\textbf{Lecturer:} Take $\mathrm{A}_n\mathrm{B}$, with $n$ identical atoms and $m=n(n+1)/2$ distances $r_{ij}$. Expand the energy in polynomials of the Morse variables $y_{ij}=e^{-r_{ij}/a}$, treated as independent, with a common range $a>0$. Let $N_d$ count the linearly independent homogeneous polynomials of degree $d$ invariant under the group $G$ of the $n!$ permutations of the A atoms. Methane has $n=4$ and $m=10$.

\textbf{Student:} Shouldn't the count depend on $a$?

\textbf{Lecturer:} Lengths enter through the dimensionless ratios $r_{ij}/a$, and the expansion coefficients carry the energy unit. Permutations relabel the variables whatever $a$ is, so $n$ and $d$ fix $N_d$. Averaging over $G$ projects onto the invariants. The projector's trace, $N_d$, is the mean number of degree-$d$ monomials fixed by a permutation $g$. A fixed monomial has equal exponents along each cycle of atom pairs. If $P_g$ is the matrix permuting the pairs, with cycle lengths $\ell$, summing geometric series gives Molien's formula:
\begin{equation}
M(t)=\sum_{d\ge0}N_dt^d=\frac1{|G|}\sum_g\frac1{\det(1-tP_g)},\qquad
\det(1-tP_g)=\prod_{\text{cycles}}(1-t^\ell).
\end{equation}
For methane, follow the ten pairs under the identity, six transpositions, three double transpositions, eight 3-cycles and six 4-cycles, in that order:
\begin{equation}\label{eq:methane}
\begin{split}
24M(t)={}&\frac1{(1-t)^{10}}+\frac6{(1-t)^4(1-t^2)^3}+\frac3{(1-t)^2(1-t^2)^4}\\
&+\frac8{(1-t)(1-t^3)^3}+\frac6{(1-t^2)(1-t^4)^2}.
\end{split}
\end{equation}

\textbf{Student:} Why not just divide the $T_d=\binom{d+m-1}{d}$ monomials by $n!$?

\textbf{Lecturer:} Test that with $R_d=n!\,N_d/T_d$. Sums over orbits of monomials form a basis of the invariants, so $R_d$ is $n!$ divided by the mean orbit size. At small degree, orbits are short. The constant gives $R_0=24$. Degree one has two orbits, C--H and H--H. Degree two has seven: two of squares, one of distinct C--H factors, two of distinct H--H factors and two mixed. In the last two cases, the pairs either share an atom or do not.

\textbf{Student:} And how fast does $R_d$ approach one?

\textbf{Lecturer:} Put $t=e^{-s}$. Each cycle contributes $e^{\ell s/2}/[2\sinh(\ell s/2)]$, and the lengths sum to ten. A permutation with $c$ cycles therefore gives $e^{5s}s^{-c}[1+O(s^2)]/\prod\ell$. Multiplying by $e^{ds}$ and taking the residue at $s=0$ yields the contribution of the pole $t=1$ to the coefficient of $t^d$:
\begin{equation}
\frac{x^{c-1}}{(c-1)!\,\prod\ell}\left[1+O(x^{-2})\right],\qquad x=d+5.
\end{equation}
The five terms of \eqref{eq:methane} have $c=10,7,6,4,3$. Poles at other roots of unity have order at most four and contribute $O(x^3)$. Dividing by the identity's coefficient $T_d$ gives, for large $d$,
\begin{equation}\label{eq:large}
R_d=1+\frac{C_3}{x^3}+\frac{C_4}{x^4}+O(x^{-5}),
\end{equation}
with $C_3=6\cdot9!/(8\cdot6!)=378$ and $C_4=3\cdot9!/(16\cdot5!)=567$. Thus $N_d$ grows as $x^9/(24\cdot9!)$, and transpositions supply the leading correction to $R_d$.

\textbf{Student:} I don't trust a large-$d$ expansion to locate a crossover.

\textbf{Lecturer:} Then compare it with the Taylor coefficients of \eqref{eq:methane}.

\begin{center}
\begin{tabular}{rrrrr}
$d$ & $T_d$ & $N_d$ & $R_d$ & Eq.~\eqref{eq:large}\\ \hline
1 & 10 & 2 & 4.800 & 3.188\\
2 & 55 & 7 & 3.055 & 2.338\\
3 & 220 & 20 & 2.182 & 1.877\\
4 & 715 & 53 & 1.779 & 1.605\\
8 & 24310 & 1226 & 1.210 & 1.192\\
11 & 167960 & 7740 & 1.106 & 1.101\\
12 & 293930 & 13327 & 1.088 & 1.084
\end{tabular}
\end{center}

Define the crossover by $R_d=2$, where the identity contributes as much as all other permutations together. The truncated expansion puts it at $d=2.7$, whereas the full count first falls below 2 at $d=4$. For the stricter threshold $R_d=1.1$, the expansion gives $d=11.0$, and the count first falls below it at $d=12$.

The gap between the full count and the expansion narrows as the degree grows, so the expansion does better at $R_d=1.1$ than at $R_d=2$. The plot shows methane's excess $R_d-1$ on a logarithmic scale, with points for the full count, curves for $C_3/x^3$ with and without $C_4/x^4$, where $x=d+5$, and horizontal lines for the two thresholds. Both curves lie below the points, and the $C_4$ term from the double transpositions makes up part of the shortfall.

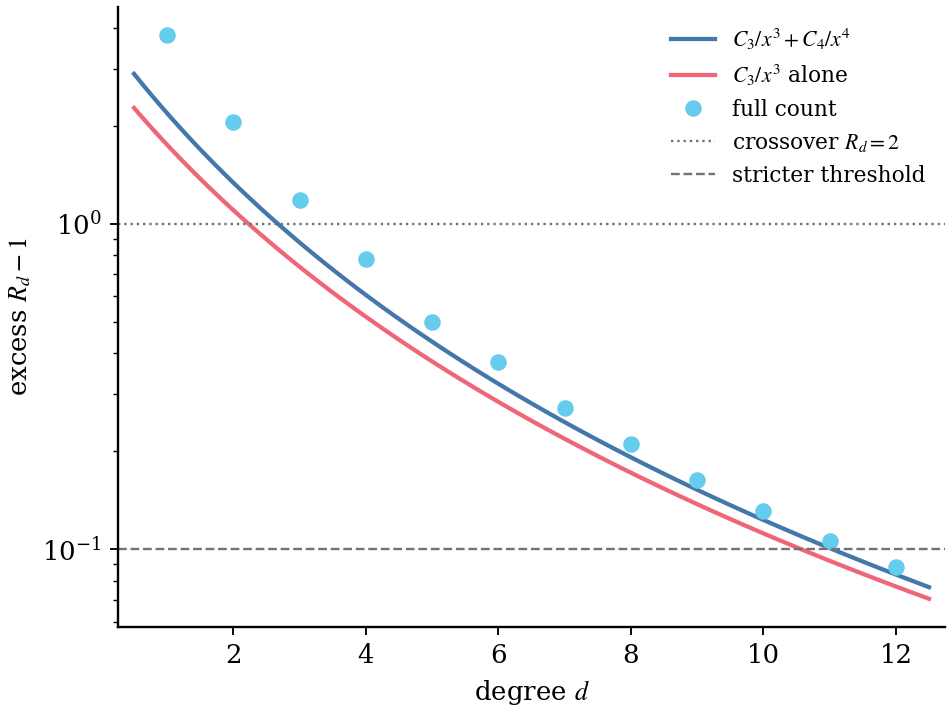

\textbf{Student:} Now vary $n$. Surely more atoms keep adding invariants?

\textbf{Lecturer:} Start small. For $\mathrm{A}_2\mathrm{B}$, the swap fixes one distance and exchanges two:
\begin{equation}
M(t)=\frac12\left[\frac1{(1-t)^3}+\frac1{(1-t)(1-t^2)}\right]=\frac1{(1-t)^2(1-t^2)}.
\end{equation}
But a degree-$d$ monomial touches at most $2d$ A atoms, so $N_d$ saturates at $n=2d$. At $n=2d-1$, one orbit is missing: that of $d$ disjoint A--A pairs. For $n=2,3,4,5$, the quadratic counts are 4, 6, 7 and 7. Methane is saturated through degree two. At fixed $d$ and large $n$, $T_d$ grows polynomially while $N_d$ stays constant, so $R_d$ diverges.

\textbf{Student:} The range must matter somewhere. As $a\to\infty$, every $y_{ij}$ tends to one and your basis collapses.

\textbf{Lecturer:} Change variables to
\begin{equation}
u_{ij}=a(1-y_{ij})=r_{ij}\left[1-\frac{r_{ij}}{2a}+O\!\left(\frac{r_{ij}^2}{a^2}\right)\right].
\end{equation}
This affine map commutes with permutations and preserves the space of polynomials of degree at most $d$. For $a\gg r_{ij}$, that space tends to the polynomials in the distances, with the same counts.

For small $a$, take a regular tetrahedron with C--H distance $b$ and H--H distance $\kappa b$, where $\kappa=\sqrt{8/3}$. The two linear invariants have the ratio
\begin{equation}
\rho=\frac{\sum y_{\mathrm{HH}}}{\sum y_{\mathrm{CH}}}=\frac32\,e^{-(\kappa-1)b/a}.
\end{equation}
The sum of all ten variables is $4e^{-b/a}(1+\rho)$, so the H--H correction is exponentially small for $a\ll(\kappa-1)b$. For large $a$, $\rho\simeq\frac32[1-(\kappa-1)b/a]$ approaches the ratio of the numbers of pairs. The crossover $\rho=1$ lies at $a_*=(\kappa-1)b/\ln(3/2)$.

\textbf{Student:} Which side is methane on?

\textbf{Lecturer:} That depends on the range you choose. A model with assumed $b=1.1$~\AA{} and $a=1.0$~\AA{} has $a_*=1.72$~\AA{} and $\rho=0.748$, so its C--H sum is the larger. Its H--H distance is 1.80~\AA{}, for which $u/r=0.464$, against one in the long-range limit.